Reacted neighbours as an average: what random mixing hides in cooperative ligand exchange

The annotated result. Diethylzinc exchanges one ethyl ligand with a surface hydroxyl: –OH + Zn(C₂H₅)₂ → –O–Zn–C₂H₅ + C₂H₆. Let θ be the reacted fraction of the hydroxyls. If reacted neighbours change the speed of the proton transfer so that

dθ/dt = k(1 − θ)(1 + cθ), c > −1,

then a surface that is clean at t = 0 follows

θ₀ = (E − 1)/(E + c), E = exp[(1 + c)kt].

An inflection at positive time exists only for c > 1, at θ = (c − 1)/(2c).

The comments below use s = kt, u = 1 − θ for the unreacted fraction and u₀ = 1 − θ₀ = (1 + c)/(E + c). The precursor supply is constant, so k is constant; the exchange is irreversible, and sites do not move.

Comment 1, on "(1 + cθ)": the assumption enters here

Give each hydroxyl z equivalent neighbouring sites. Let an unreacted site with m reacted neighbours react at the rate k(1 + cm/z). With all neighbours reacted the rate is k(1 + c), which is positive because c > −1.

Now average over the surface. Let P be the probability that two given neighbours are both unreacted. An unreacted site next to a given reacted one then has probability u − P, and

dθ/ds = u + c(u − P).

This equation contains no approximation beyond the rate rule. The factor (1 + cθ) appears when P is replaced by u², which says that neighbours react independently of each other. That is random mixing. Yet the rate rule itself makes a site's fate depend on its neighbours, so for c ≠ 0 the replacement needs a correction.

Comment 2, on "P = u²": what replaces it

Take a neighbour network without closed loops, with z > 2. A connected cluster of n sites has n(z − 2) + 2 outer neighbours, each touching one cluster site. Let Qₙ be the probability that the whole cluster is unreacted. It is lost when any member reacts:

dQₙ/ds = −nQₙ − (c/z)[n(z − 2) + 2](Qₙ − Qₙ₊₁), Qₙ(0) = 1.

Try Qₙ = uφⁿ⁻¹. Here φ is the probability that a neighbour of an unreacted site is also unreacted, so P = uφ. The case n = 1, and the difference between the equations for ln Qₙ₊₁ and ln Qₙ, give

d ln u/ds = −1 − c(1 − φ),
d ln φ/ds = −1 − c′(1 − φ), c′ = c(1 − 2/z).

These two equations satisfy the whole hierarchy. The second is the random-mixing law with c′ in place of c, hence

φ = (1 + c′)/(exp[(1 + c′)s] + c′).

Eliminating the integral of 1 − φ between the two equations gives

u = e⁻ˢ(φeˢ)^[z/(z − 2)].

As z → ∞, c′ → c and u → u₀. Random mixing is thus the limit of many neighbours, each with a weak influence.

Comment 3, on the sign of the error

Subtracting the two logarithmic equations gives d ln(φ/u)/ds = (2c/z)(1 − φ). For c > 0 this makes φ > u after the start: unreacted sites cluster together. They see fewer reacted neighbours than the average coverage suggests, and at equal θ the exchange is slower than k(1 − θ)(1 + cθ). The true uptake of this model therefore lags behind θ₀.

Comment 4, on "many neighbours": the first correction

Set ε = 2/z. The result of Comment 2 reads

ln u = −s + (s + ln φ)/(1 − ε), with c′ = c(1 − ε) inside φ.

Differentiate with respect to ε at ε = 0. The prefactor contributes s + ln u₀, and the shift of c′ contributes −c ∂(ln u₀)/∂c. Together they are

L = s + ln u₀ − c/(1 + c) + c(1 + sE)/(E + c).

To first order in 1/z, at fixed c and s,

θ = θ₀ − (2/z)u₀L.

Comment 5, on "c = 0.5": the size of the correction

Model the zinc oxide surface by the loop-free network with an assumed z = 4 and an assumed k = 2 s⁻¹. The numbers belong to this model.

The first correction is largest at t = 0.618 s, where random mixing predicts θ₀ = 0.782.

Lowering of θ at that time:
• first correction, (2/z)u₀L: 0.00267
• full loop-free result, u − u₀: 0.00270

The first correction thus supplies 98.9 % of the full lag.

Late in the dose the lag is easier to read as a time. For s → ∞ the ratio of unreacted fractions tends to

u/u₀ → (1 + c′)^[z/(z − 2)]/(1 + c) = 1.042.

Both fractions then decay as exp[−(1 + c)kt]. Reaching the same small residue of hydroxyls takes longer by ln(u/u₀)/[(1 + c)k], which is 13.6 ms here.

Comment 6, on "without closed loops": what a surface lattice shares

A square lattice has closed loops, so the hierarchy of Comment 2 does not close in the same way. The lowest power of c survives nevertheless. Write P = u² + G, and let T be the probability that a neighbouring pair and one further neighbour of either member are all unreacted. On any lattice of equivalent sites with z equivalent neighbours,

dP/ds = −2P − 2c(1 − 1/z)(P − T).

To find G to first order in c, the terms that already carry c need u, P and T at c = 0. There sites react independently, so these are e⁻ˢ, e⁻²ˢ and e⁻³ˢ, with or without loops. This gives

dG/ds = −2G + (2c/z)e⁻²ˢ(1 − e⁻ˢ),
G = (2c/z)e⁻²ˢ(s − 1 + e⁻ˢ).

The excess δ = u − u₀ obeys dδ/ds = −δ + cG to second order in c, so

δ = (c²/z)e⁻ˢ(1 − 2se⁻ˢ − e⁻²ˢ).

Loops can therefore change the lag from order c³ onward. At the time used in Comment 5 this term alone equals 0.00358, larger than the full loop-free lag. At c = 0.5 the higher powers of c thus matter for the size, and the lag quoted in Comment 5 keeps its loop-free premise.

Cutting the lag off at order c² is compared here with the first correction in 1/z and the full loop-free result u − u₀, as functions of time for c = 0.5, z = 4 and k = 2 s⁻¹. The first correction stays close to the full lag, whereas the c² term alone rises higher, peaks later and decays more slowly.

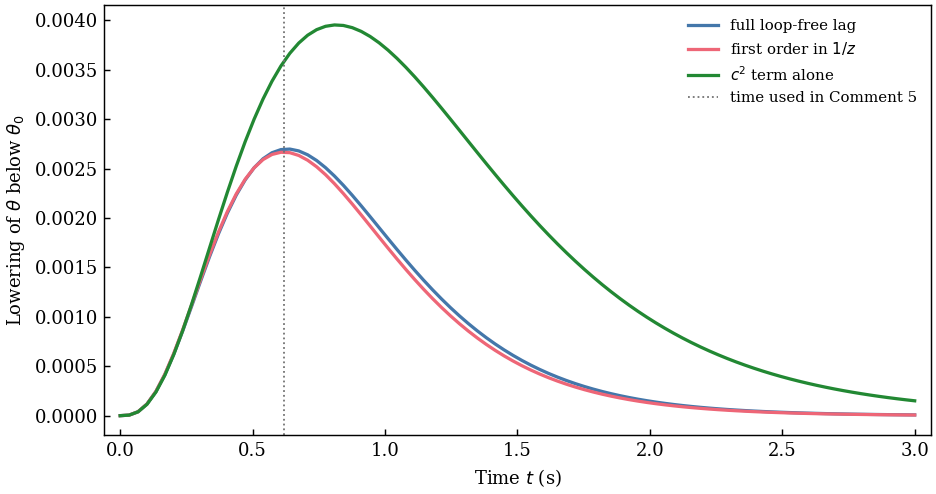

Comment 7, on "only for c > 1": does the correction create an S-shape?

Under random mixing the rate (1 − θ)(1 + cθ) has the slope c − 1 − 2cθ with respect to θ. It vanishes at θ = (c − 1)/(2c). For c > 1 this value lies between 0 and 1. For 0 < c ≤ 1 it is not positive, and for −1 < c < 0 it exceeds 1; at c = 0 the slope is −1. So c = 0.5 gives no inflection after the start.

For the loop-free network, differentiate dθ/ds = u[1 + c(1 − φ)] once more:

d²θ/ds² = u{cφ[1 + c′(1 − φ)] − [1 + c(1 − φ)]²}.

At s = 0, where u = φ = 1, this is c − 1 for every z. For c > 1 the uptake starts by accelerating; since its rate later falls to zero, an inflection follows.

For 0 < c ≤ 1 put a = 1 + c(1 − φ). After the start φ < 1 and a > 1, and because c′ < c the first term in the braces is at most φa, which is less than a². The curvature stays negative. For −1 < c ≤ 0 the first term is not positive and the second is subtracted, so the curvature is negative again.

The threshold c > 1 therefore survives the correction in this network. At c = 0.5 the neighbour correlations delay the uptake, but they do not make it sigmoidal.